# Cancellation of Borel ambiguities in the symmetric double well

## Statement

A particle of mass $m$ moves in a symmetric quartic double well whose minima have the harmonic frequency $\omega$. Energies are measured from the minima in units of $\hbar\omega$, and lengths are in units of $\sqrt{\hbar/m\omega}$. The Hamiltonian is

$$H=-\frac12\frac{d^2}{dx^2}+V(x),\qquad V(x)=\frac12x^2\left(1-\sqrt g\,x\right)^2,\qquad g>0. \tag{1}$$

The minima lie at $x=0$ and $x=g^{-1/2}$, and the barrier between them has the height $1/(32g)$. The two lowest levels $E_p$ have the parity $p=+1$ or $p=-1$ about the midpoint.

Perturbation theory about either minimum gives the same formal series $\sum_k a_kg^k$. Its Borel transform and its two lateral Borel sums are

$$B(t)=\sum_{k=0}^\infty\frac{a_k}{k!}t^k,\qquad S_\pm(g)=\frac1g\int_0^{\infty e^{\pm i0}}e^{-t/g}B(t)\,dt. \tag{2}$$

The path runs just above the positive axis for the upper sign and just below it for the lower sign. The sums $S_\pm$ are thus the boundary values for $g\pm i0$.

An instanton is a classical passage in imaginary time from one minimum to the other. Its action is $\int\sqrt{2V}\,dx=1/(6g)$, with the integral taken between the minima. The associated small parameter is

$$\xi=\frac{e^{-1/(6g)}}{\sqrt{\pi g}}. \tag{3}$$

**Large orders.** The coefficients grow factorially with a fixed sign, and the two lateral sums have opposite imaginary parts:

$$a_k\simeq\hat a_k=-\frac{3^{k+1}}{\pi}\,k!,\qquad \operatorname{Im}S_\pm\simeq\mp\frac1g\,e^{-1/(3g)}=\mp\pi\xi^2. \tag{4}$$

**Tunnelling terms.** With Euler's constant $\gamma$, the levels are

$$E_p\simeq S_\pm(g)-p\,\xi+\xi^2\left[\ln\left(-\frac2g\right)+\gamma\right]. \tag{5}$$

The term $-p\xi$ is the one-instanton shift, which lowers the even level and raises the odd one. The last term is the instanton pair term, which is the same for both levels.

**Cancellation.** At $g\pm i0$ the principal logarithm takes the value

$$\Lambda_\pm=\ln\frac2g\pm i\pi. \tag{6}$$

The pair term therefore has the imaginary part $\pm\pi\xi^2$, which cancels that of $S_\pm$. To this order the levels (5) are real and do not depend on the side chosen.

**Premises.** The sign $\simeq$ means equality to leading order in $1/k$, or to leading order in $g$ within each power of $\xi$. The derivation rests on two premises.

1. For $g\ll1$ the levels have an expansion in powers of $\xi$ whose coefficients are series in $g$, with powers of $\ln g$. The lateral sums of these series exist, and all are taken on the same side.
2. The large-order growth has the form $a_k\simeq-As^k\Gamma(k+b)$ with positive constants $A$, $s$ and $b$, and this growth determines the leading imaginary part of $S_\pm$.

## Proof

### The perturbation coefficients

Put $y=\sqrt g\,x$ and $w=y(1-y)$, so that $V=w^2/(2g)$. The substitution

$$\psi=u(y)\exp\left[-\frac1g\left(\frac{y^2}{2}-\frac{y^3}{3}\right)\right] \tag{7}$$

turns the Schrödinger equation into

$$-\frac g2u''+wu'+\left(\frac12-y\right)u=Eu.$$

Expand $u=\sum_{n,k}c_{n,k}\,y^ng^k$ with $u(0)=1$. At fixed $x$, each power of $\sqrt g$ in $\psi$ then multiplies a Gaussian times a polynomial, so this expansion is the Rayleigh–Schrödinger series.

The order $g^0$ gives $a_0=1/2$ and $u_0=1/(1-y)$, that is, $c_{n,0}=1$. For $k\ge1$ one has $c_{0,k}=0$, and the coefficients of $y^0$ and of $y^n$ with $n\ge1$ give

$$a_k=-c_{2,k-1},\qquad c_{n,k}=c_{n-1,k}+\frac1n\left[\frac{(n+1)(n+2)}{2}\,c_{n+2,k-1}+\sum_{j=1}^k a_j\,c_{n,k-j}\right]. \tag{8}$$

The first steps yield $a_1=-1$, $a_2=-9/2$ and $a_3=-89/2$. They also yield $c_{n,1}=n(n+7)/4$, which sums to

$$u=\frac1{1-y}+g\,\frac{y(4-3y)}{2(1-y)^3}+O(g^2). \tag{9}$$

### The lateral sums of the leading growth

The Borel transform of the coefficients $\hat a_k$ is the geometric series $-(3/\pi)/(1-3t)$. It has a pole at $t=1/3$, on the positive axis. On the two paths of (2) the Sokhotski–Plemelj formula gives

$$\frac{1}{\frac13-t\mp i0}=\mathrm{P}\frac{1}{\frac13-t}\pm i\pi\,\delta\left(t-\tfrac13\right),$$

where P denotes the principal value. The substitution $\tau=(\frac13-t)/g$ turns the principal-value integral into the exponential integral $\operatorname{Ei}(z)=\mathrm P\int_{-\infty}^ze^\tau d\tau/\tau$. The lateral sums of $\sum_k\hat a_kg^k$ are therefore

$$\hat S_\pm=-\xi^2\left[\operatorname{Ei}\left(\frac1{3g}\right)\pm i\pi\right]. \tag{10}$$

Thus the first relation in (4) implies the second.

### The quantisation condition

Write $E=\nu+\frac12$ and $z=\sqrt2\,x$. Near $x=0$ the potential is harmonic, and the solution that decays to the left is the parabolic cylinder function $D_\nu(-z)$. It obeys the connection formula

$$D_\nu(-z)=e^{\pm i\pi\nu}D_\nu(z)+\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{\pm i\pi(\nu+1)/2}D_{-\nu-1}(\pm iz),$$

which holds for either sign.

Give $g$ a small phase of sign $\pm$ and keep $y$ real. Then $z=\sqrt{2/g}\,y$ has a small phase of the opposite sign, and both $z$ and $\pm iz$ lie in the right half-plane. There $D_\nu(\zeta)\simeq\zeta^\nu e^{-\zeta^2/4}$ for large $|\zeta|$, with no second exponential. The side from which $g$ approaches the real axis thus selects the sign in

$$D_\nu(-z)\simeq e^{\pm i\pi\nu}z^\nu e^{-z^2/4}+\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,z^{-\nu-1}e^{z^2/4}. \tag{11}$$

Under the barrier, where $V\gg E$, the WKB decay rate is $\sqrt{2V-2E}\simeq w/\sqrt g-E\sqrt g/w$. Its integral over $x$ from the midpoint is

$$\Phi(y)=\frac1g\left(\frac{y^2}2-\frac{y^3}3-\frac1{12}\right)-E\ln\frac y{1-y}.$$

Since $\Phi(1-y)=-\Phi(y)$ and $w$ is symmetric about the midpoint, the solution of parity $p$ is

$$\psi\simeq w^{-1/2}\left(e^{-\Phi}+p\,e^{\Phi}\right).$$

Both forms of the solution hold in the region $1\ll z\ll g^{-1/6}$, where $y=\sqrt{g/2}\,z$ is small and $y^3/g\ll1$. There the WKB solution is proportional to

$$z^\nu e^{-z^2/4}+p\,e^{-1/(6g)}\left(\frac2g\right)^{\nu+1/2}z^{-\nu-1}e^{z^2/4}.$$

The ratio of the growing to the decaying term must be the same as in (11), so that

$$\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{\mp i\pi\nu}=p\,e^{-1/(6g)}\left(\frac2g\right)^{\nu+1/2}.$$

With $1/\Gamma(-\nu)=-\nu/\Gamma(1-\nu)$ and the definitions (3) and (6), this condition reads

$$\nu=-p\,\xi\,\Gamma(1-\nu)\,e^{\nu\Lambda_\pm}. \tag{12}$$

The lowest doublet belongs to the roots near $\nu=0$, where $\Gamma(1-\nu)e^{\nu\Lambda_\pm}=1+(\Lambda_\pm+\gamma)\nu+O(\nu^2)$. Inserting the first approximation $\nu=-p\xi$ on the right of (12) and using $p^2=1$ gives

$$\nu=-p\,\xi+\xi^2(\Lambda_\pm+\gamma)+O(\xi^3\Lambda_\pm^2).$$

These are the leading coefficients of $\xi$ and $\xi^2$. By premise 1 the term free of $\xi$ is the perturbation series summed on the same side, namely $S_\pm$. This establishes (5).

### Reality and the growth law

The Hamiltonian is self-adjoint for real $g$, so the mean of the two levels is real. The terms odd in $p$ drop out of this mean, and (5) requires $\operatorname{Im}S_\pm\simeq\mp\pi\xi^2$.

Now insert Euler's integral for $\Gamma(k+b)$ into the growth law of premise 2 and sum the geometric series under the integral. The pole contributes

$$\operatorname{Im}\left[-A\int_0^{\infty e^{\pm i0}}\frac{e^{-\tau}\tau^{b-1}}{1-sg\tau}\,d\tau\right]=\mp\pi A\,(sg)^{-b}e^{-1/(sg)}.$$

This must equal $\mp g^{-1}e^{-1/(3g)}$. The exponent fixes $s=3$, the power of $g$ fixes $b=1$, and the prefactor fixes $A=3/\pi$. These are the constants in (4), which completes the proof.

## Working formulas

### The centre of the doublet

Keep the coefficients $a_k$ from (8) up to an order $K$, and replace them by $\hat a_k$ beyond it. Successive terms $\hat a_kg^k$ have the ratio $3g(k+1)$, so the smallest lies near $k=1/(3g)$. The order $K$ is chosen as the integer nearest to that value. By (10) the lateral sums become $P(g)\mp i\pi\xi^2$, with

$$P(g)=\sum_{k=0}^K(a_k-\hat a_k)g^k-\xi^2\operatorname{Ei}\left(\frac1{3g}\right).$$

Adding the pair term removes the imaginary part for every $K$. The centre of the doublet is

$$C(g)=P(g)+\xi^2\left(\ln\frac2g+\gamma\right). \tag{13}$$

### The splitting

Equation (5) gives the splitting $2\xi$, and its first correction follows from the one-well function $\psi$ of (7) and (9). For a symmetric potential, and to first order in $\xi$, Herring's formula gives the splitting as $-2\psi\,(d\psi/dx)/N$. Here the numerator is taken at the midpoint, and $N$ is the integral of $\psi^2$ over one well.

At $y=1/2$ one has $w=1/4$, $u=2+5g$ and $u'=4+O(g)$. Hence, to relative order $g$,

$$-\psi\frac{d\psi}{dx}=\frac{e^{-1/(6g)}}{\sqrt g}\left(\frac{u^2}4-g\,uu'\right)=\frac{e^{-1/(6g)}}{\sqrt g}\,(1-3g).$$

In $N$ the terms odd in $x$ integrate to zero, which leaves to the same order

$$N=\int_{-\infty}^\infty e^{-x^2}\left[1+g\left(3x^2+\frac43x^4+\frac29x^6\right)\right]dx=\sqrt\pi\left(1+\frac{35}{12}g\right).$$

The splitting is therefore

$$D(g)=2\xi\left(1-\frac{71}{12}g\right). \tag{14}$$

### Numerical verification

The recursion (8) uses neither the matching nor premise 2, so it tests the growth law independently. Define $r_k=a_k/\hat a_k$. The combination $R_k=kr_k-(k-1)r_{k-1}$ has the same limit as $r_k$ when the corrections form a series in $1/k$, and it is free of the first of them.

| $k$ | $a_k$ | $r_k$ | $R_k$ |
|---|---|---|---|
| 5 | −1.10 × 10⁴ | 0.396 | 0.631 |
| 10 | −1.34 × 10¹¹ | 0.657 | 1.03 |
| 15 | −1.41 × 10¹⁹ | 0.786 | 1.04 |
| 20 | −6.85 × 10²⁷ | 0.845 | 1.01 |

The value $R_{20}$ differs by 1.4 % from the limit 1 that the cancellation requires.

This test of the growth law (4) becomes an extrapolation when $r_k$ is plotted against $1/k$, here for all orders from 5 to 20 and together with the four tabulated $R_k$. At high order the ratios $r_k$ lie nearly on a straight line, although the last of them has only reached 0.845. The line through the two highest orders meets the axis $1/k=0$ at $R_{20}=$ 1.01, close to the value for which the imaginary parts of $S_\pm$ and of the pair term cancel.

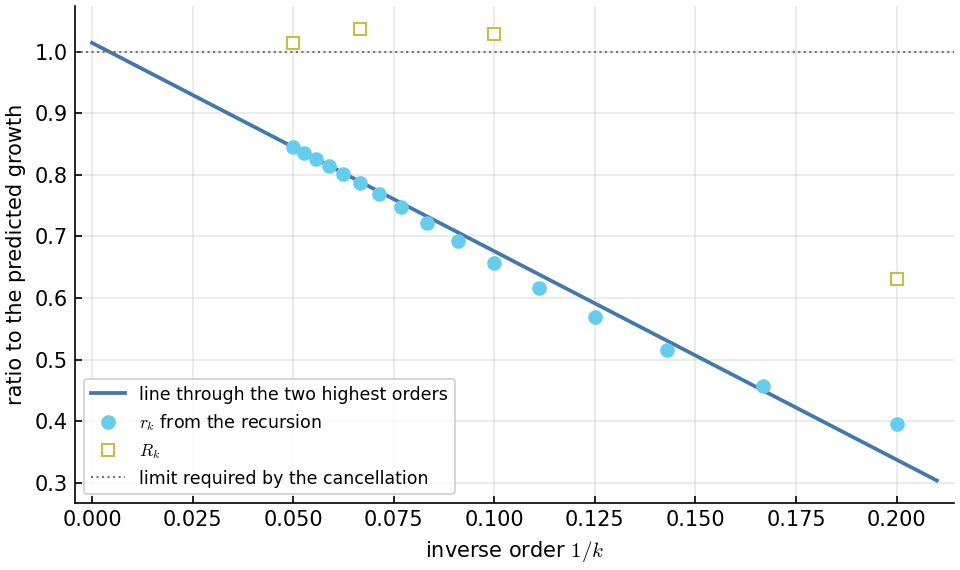

The real parts are tested by diagonalising (1) in a basis of sinc functions on a grid of spacing 0.3. This gives a centre $C_{\rm num}$ and a splitting $D_{\rm num}$. By (13) and (14), both ratios in the next table tend to 1 as $g\to0$.

| $g$ | $K$ | $D_{\rm num}/D$ | $(C_{\rm num}-P)/[\xi^2(\ln(2/g)+\gamma)]$ |
|---|---|---|---|
| 1/30 | 10 | 0.943 | 0.567 |
| 1/45 | 15 | 0.982 | 0.732 |
| 1/60 | 20 | 0.991 | 0.806 |

Linear extrapolation of the last two rows to $g=0$ gives 1.03 for the ratio in the last column.

## Inverse problem: a proton double well

### Model and data

The proton in a hydrogen bond of KH₂PO₄ is modelled as a particle of mass $m_p$ that moves along one coordinate $q$ in the assumed static potential

$$U(q)=V_b\left(1-\frac{4q^2}{d^2}\right)^2.$$

The barrier height $V_b$ and the distance $d$ between the minima are unknown. All results below belong to this model and are not measured properties of the crystal.

With $q=d\,(y-\frac12)$ the potential becomes $16V_bw^2$. Comparison with $\hbar\omega\,w^2/(2g)$ and with the unit of length in (1) gives

$$V_b=\frac{\hbar\omega}{32g},\qquad d=\frac{\hbar}{\sqrt{m_p\,\hbar\omega\,g}}. \tag{15}$$

The following data are made for the exercise and rounded. They stand for the output of a calculation of the proton levels, and their errors are taken as independent.

| Quantity | Value (meV) | Standard uncertainty (meV) |
|---|---|---|
| Centre $\bar E$ of the lowest doublet above the minima | 178.2 | 0.1 |
| Splitting $\Delta$ of the doublet | 7.6 | 0.1 |

The task is to infer $V_b$ and $d$ with their uncertainties.

### Solution

The model predicts $\bar E=\hbar\omega\,C(g)$ and $\Delta=\hbar\omega\,D(g)$. The energy scale drops out of the ratio, which leaves one equation for $g$:

$$\frac{D(g)}{C(g)}=\frac{\Delta}{\bar E}. \tag{16}$$

The data give the ratio 0.0426. With $K=11$, the root of (16) between 0.02 and 0.04 is $g=$ 0.02973. Then $1/(3g)=$ 11.2, which confirms the choice of $K$.

At this root $C=$ 0.4646, so that $\hbar\omega=\bar E/C=$ 383.5 meV. Equation (15) gives $V_b=$ 403.2 meV and $d=$ 0.6033 Å.

### Propagation of the errors

Let $e_1=\delta\bar E/\bar E$ and $e_2=\delta\Delta/\Delta$ be small relative errors of the data. Define the logarithmic slopes $\lambda=d\ln D/d\ln g$ and $\mu=d\ln C/d\ln g$. Differentiation of (14) and (13) at fixed $K$ gives

$$\lambda=\frac1{6g}-\frac12-\frac{71g}{12-71g},$$

$$\mu C=\sum_{k=1}^Kk(a_k-\hat a_k)g^k+\left(\frac1{3g}-1\right)\xi^2\left[\ln\frac2g+\gamma-\operatorname{Ei}\left(\frac1{3g}\right)\right]-\xi^2+\frac1{\pi g}.$$

At the root, $\lambda=$ 4.89 and $\mu=$ −0.0853. To first order the two model equations require

$$e_1=\delta\ln\omega+\mu\,\delta\ln g,\qquad e_2=\delta\ln\omega+\lambda\,\delta\ln g.$$

Since $\lambda\ne\mu$, the solution of the inverse problem is locally unique, and

$$\delta\ln g=\frac{e_2-e_1}{\lambda-\mu},\qquad \delta\ln\omega=\frac{\lambda e_1-\mu e_2}{\lambda-\mu}.$$

By (15), $\delta\ln V_b=\delta\ln\omega-\delta\ln g$ and $\delta\ln d=-\frac12(\delta\ln\omega+\delta\ln g)$. Hence

$$\delta\ln V_b=\frac{(\lambda+1)e_1-(1+\mu)e_2}{\lambda-\mu},\qquad \delta\ln d=-\frac{(\lambda-1)e_1+(1-\mu)e_2}{2(\lambda-\mu)}. \tag{17}$$

Each relative error has the form $\kappa_1e_1+\kappa_2e_2$. For independent data with relative uncertainties $\sigma_1$ and $\sigma_2$, its standard deviation is $(\kappa_1^2\sigma_1^2+\kappa_2^2\sigma_2^2)^{1/2}$. Here $\sigma_1=$ 0.056 % and $\sigma_2=$ 1.3 %.

| Parameter | $\kappa_1$ | $\kappa_2$ | Relative uncertainty (%) |
|---|---|---|---|
| $g$ | −0.201 | 0.201 | 0.26 |
| $\hbar\omega$ | 0.983 | 0.0171 | 0.060 |
| $V_b$ | 1.18 | −0.184 | 0.25 |
| $d$ | −0.391 | −0.109 | 0.15 |

The absolute uncertainties are 1.0 meV for $V_b$ and 8.8 × 10⁻⁴ Å for $d$.

For small $g$ the slope $\lambda$ grows as $1/(6g)$, so a relative error of the splitting reaches the parameters reduced by a factor of order $g$. With the present data the splitting nevertheless supplies the larger part of the variance of both $V_b$ and $d$.

The covariance of the two relative errors is $\kappa_1^{V}\kappa_1^{d}\sigma_1^2+\kappa_2^{V}\kappa_2^{d}\sigma_2^2$, where the superscripts name the rows of the table. Division by the two standard deviations gives a correlation coefficient of 0.91. It is positive because an overestimated splitting lowers both the inferred barrier and the inferred distance.

### What the pair term contributes

At the inferred parameters, and to leading order in $g$, the imaginary part of either lateral sum has the magnitude $\pi\xi^2\hbar\omega=$ 0.17 meV. The real part of the pair term is 0.27 meV. Both leading-order values exceed the uncertainty of $\bar E$.

A small change $\delta C$ of the model function acts on the inferred parameters like a data error $e_1=-\delta C/C$. Omitting the pair term, and so using $S_\pm$ alone for the centre, corresponds to leading order in $g$ to

$$e_1=\frac{\xi^2(\Lambda_\pm+\gamma)}{C},\qquad e_2=0.$$

With this leading-order $e_1$ in (17), the inferred barrier would shift by 0.71 meV and acquire an imaginary part of ±0.47 meV, with the sign set by the path in (2). The cancellation makes (16) a real equation and removes this dependence on the path.

### Correction for the truncation

Equations (13) and (14) omit higher powers of $g$ and $\xi$, and the linear map (17) also carries this error to the parameters. Diagonalising (1) at the inferred $g$ and $\hbar\omega$ gives the centre $\bar E'=$ 178.10 meV and the splitting $\Delta'=$ 7.29 meV.

To bring these values to the data, the parameters must change by (17) with $e_1=\ln(\bar E/\bar E')=$ 5.5 × 10⁻⁴ and $e_2=\ln(\Delta/\Delta')=$ 0.042. The resulting change of $V_b$ is −2.9 meV. It comes mainly from the splitting, and its magnitude exceeds the uncertainty due to the data. The corrected parameters are

$V_b=$ (400.3 ± 1.0) meV and $d=$ (0.6004 ± 0.0009) Å.

The data were made by diagonalising (1) for the assumed values $V_b=$ 400 meV and $d=$ 0.6 Å and rounding the centre and the splitting. The corrected inference recovers both values within one standard uncertainty.